Dear Ingrid,

Your GaAs/AlAs superlattice has two kinds of block, of thickness $S$ and $L=\tau S$, with $\tau=(1+\sqrt5)/2$ and hence $\tau^2=\tau+1$. They follow the Fibonacci substitution $L\to LS$, $S\to L$. I take an assumed $S$ of 4 nm, so $L$ is 6.47 nm. Every block begins with an AlAs layer of the same thickness $d<S$, and GaAs fills the rest.

**Conventions**

I treat both materials as slabs of uniform electron density with sharp interfaces, and the scattering as kinematic. The wavevector transfer $q>0$ lies along the growth axis. Let $x_\nu$ be the lower faces of the $N$ AlAs layers. Subtracting a uniform GaAs background, which gives no amplitude proportional to $N$ at $q\neq0$, leaves

$$A(q)=\Delta\rho\, f(q)\sum_\nu e^{-iqx_\nu},\qquad |f(q)|=\left|\frac{2\sin(qd/2)}{q}\right| ,$$

where $\Delta\rho$ is the density difference. I calculate $I=|\sum_\nu e^{-iqx_\nu}|^2/N^2$ for $N\to\infty$.

The $x_\nu$ come from a square lattice of side $b$. Its point $(i,j)$ has the coordinates

$$x=b(ic+js),\qquad y=b(jc-is),$$

with $c=\cos\theta$, $s=\sin\theta$ and $\tan\theta=1/\tau$. A point is kept if $y_0\le y<y_0+w$. The step $(1,0)$ has length $L=bc$ and the step $(0,1)$ has length $S=bs$, so $b=S/s$ is 7.61 nm. A reciprocal lattice vector with integers $(h,k)$ has the components

$$q=\frac{2\pi}{b}(hc+ks),\qquad q_\perp=\frac{2\pi}{b}(kc-hs).$$

**An attempt that is wrong**

*The following argument contains an error, and its answer is false.*

1. The unit cell has side $b$, so the window has width $w=b$.
2. The kept points have density $w/b^2$ per unit length of $x$, so the mean block thickness is $b^2/w=b$.
3. For a lattice point, $qx+q_\perp y$ is a multiple of $2\pi$, so $e^{-iqx}=e^{iq_\perp y}$. Since $\tau$ is irrational, the kept values of $y$ fill the window uniformly, and averaging over them gives

$$I_{\text{wrong}}=\left[\frac{\sin(q_\perp b/2)}{q_\perp b/2}\right]^2 .$$

Wrong answer: a mean block thickness of 7.61 nm, with the peak intensities $I_{\text{wrong}}$.

**The symptom**

The thicker block measures 6.47 nm. A mean over blocks $L$ and $S$ cannot exceed $L$, yet the attempt gives $b=L/c>L$. Some blocks in the calculated chain must therefore be longer than $L$.

To find them, consider the step $(i,j)$ from one kept point to the next. If $i$ and $j$ had opposite signs, $y$ would change by at least $b(c+s)$, which does not fit into a half-open window of width $w\le b(c+s)$. So $i,j\ge0$. The step $(0,2)$ and longer multiples of $(0,1)$ change $y$ by at least $2bc>b(c+s)$ and are excluded too. In order of length, the candidates are then $S$, $L$ and $L+S$, the last from $(1,1)$; all others are longer.

Write $u=y-y_0$. With $w=b$ the next block is

- $S$ if $u<b(1-c)$,
- $L$ if $u\ge bs$,
- $L+S$ if $b(1-c)\le u<bs$.

The third interval is not empty, because $c+s>1$. It holds a fraction $c+s-1$, or 37.6 percent, of all blocks, each 10.5 nm thick. This chain has three tile lengths; yours has two.

**The faulty line**

It is line 1. The window must be the projection of the whole unit cell onto the $y$ axis, not the side of the cell. The corners of the cell lie at $y=0$, $-bs$, $bc$ and $b(c-s)$, so the projection has width

$$w=b(c+s).$$

Lines 2 and 3 hold for any window width once $w$ is kept in them.

**The mended derivation**

*Tiles.* With $w=b(c+s)$ the block $S$ follows if $u<bs$, and $L$ follows if $u\ge bs$. No interval is left for a third length. The first step takes $u$ to $u+bc=u+w-bs$, the second takes it to $u-bs$. Both are the same rotation by $-bs$ on a circle of circumference $w$. Since $s/(c+s)=1/\tau^2$ is irrational, Weyl's theorem makes $u$ uniform on the circle. The fractions of $S$ and $L$ are thus $1/\tau^2$ and $1/\tau$, and the two-interval coding of this rotation is a Fibonacci sequence. The mean spacing is

$$a=\frac{L}{\tau}+\frac{S}{\tau^2}=\frac{b^2}{w}=\frac{b}{c+s},$$

which is 5.53 nm and lies between $S$ and $L$.

*Positions.* Put $h=m+n$ and $k=m$. With $c=\tau s$ and $b=a(c+s)$,

$$q=\frac{2\pi}{a}\,\frac{(m+n)\tau+m}{\tau+1}=\frac{2\pi}{a}\left(m+\frac{n}{\tau}\right).$$

*Intensities.* The average over the window is

$$\frac1w\int_{y_0}^{y_0+w}e^{iq_\perp y}\,dy=e^{iq_\perp(y_0+w/2)}\,\frac{\sin(q_\perp w/2)}{q_\perp w/2}.$$

Inserting $w$ and using $1+\tau^2=\sqrt5\,\tau$ gives

$$I=\left(\frac{\sin\varphi}{\varphi}\right)^2,\qquad \varphi=\frac{q_\perp w}{2}=\frac{\pi(m-n\tau)}{\sqrt5}.$$

*Phason.* A uniform shift of the window changes $y_0$ alone. Each peak amplitude is multiplied by a phase factor of modulus one, so positions and intensities stay as they are.

**The size of the error**

The wrong window overestimates the mean block thickness by the factor $c+s$, which is 1.38. The positions, written with $b$, $h$ and $k$, do not contain $w$ and survive. The intensities do not:

| $(m,n)$ | $q$ (nm⁻¹) | $I$, correct | $I_{\text{wrong}}$ |
|---|---|---|---|
| $(0,1)$ | 0.702 | 0.113 | 0.364 |
| $(1,0)$ | 1.14 | 0.493 | 0.698 |
| $(1,1)$ | 1.84 | 0.773 | 0.874 |
| $(1,2)$ | 2.54 | 0 | 0.110 |

The peak $(0,1)$ comes out too strong by a factor of 3.23. At $(1,2)$ the correct phase is $\varphi=-\pi$ and the peak is extinct, while the wrong window predicts a finite one.

Why does the wrong window distort some peaks so much more than others? The plot shows the peak intensity against $|q_\perp|$ for both windows, with $S$ fixed at 4 nm, and vertical lines mark three of the peaks in the table. The curves nearly agree at small $|q_\perp|$, but the correct one falls faster: the two are still close at $(1,1)$, well apart at $(0,1)$, and at $(1,2)$ only the wrong one is above zero.

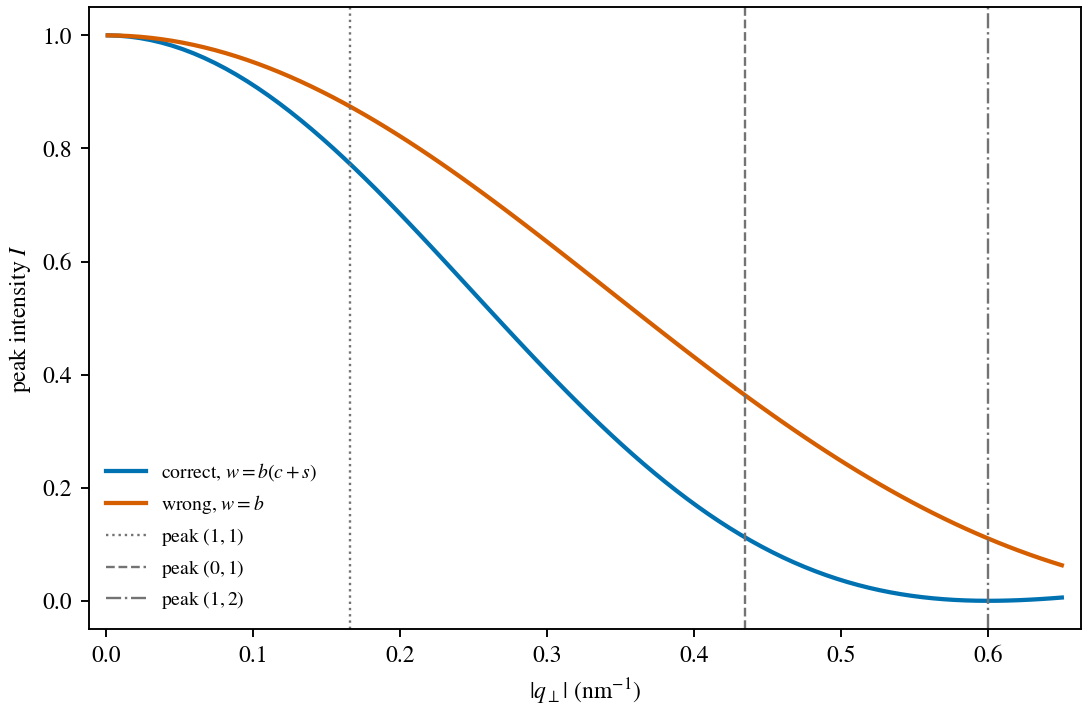

To compare with your scan, multiply each $I$ by $|f(q)|^2$. This factor is the same for both windows at a given $q$, so it cancels when the two predictions are compared. Measured against the peak $(1,1)$, the wrong window makes $(0,1)$ too strong by a factor of 2.86, whatever the AlAs thickness, provided $f$ does not vanish at either peak.

Henrik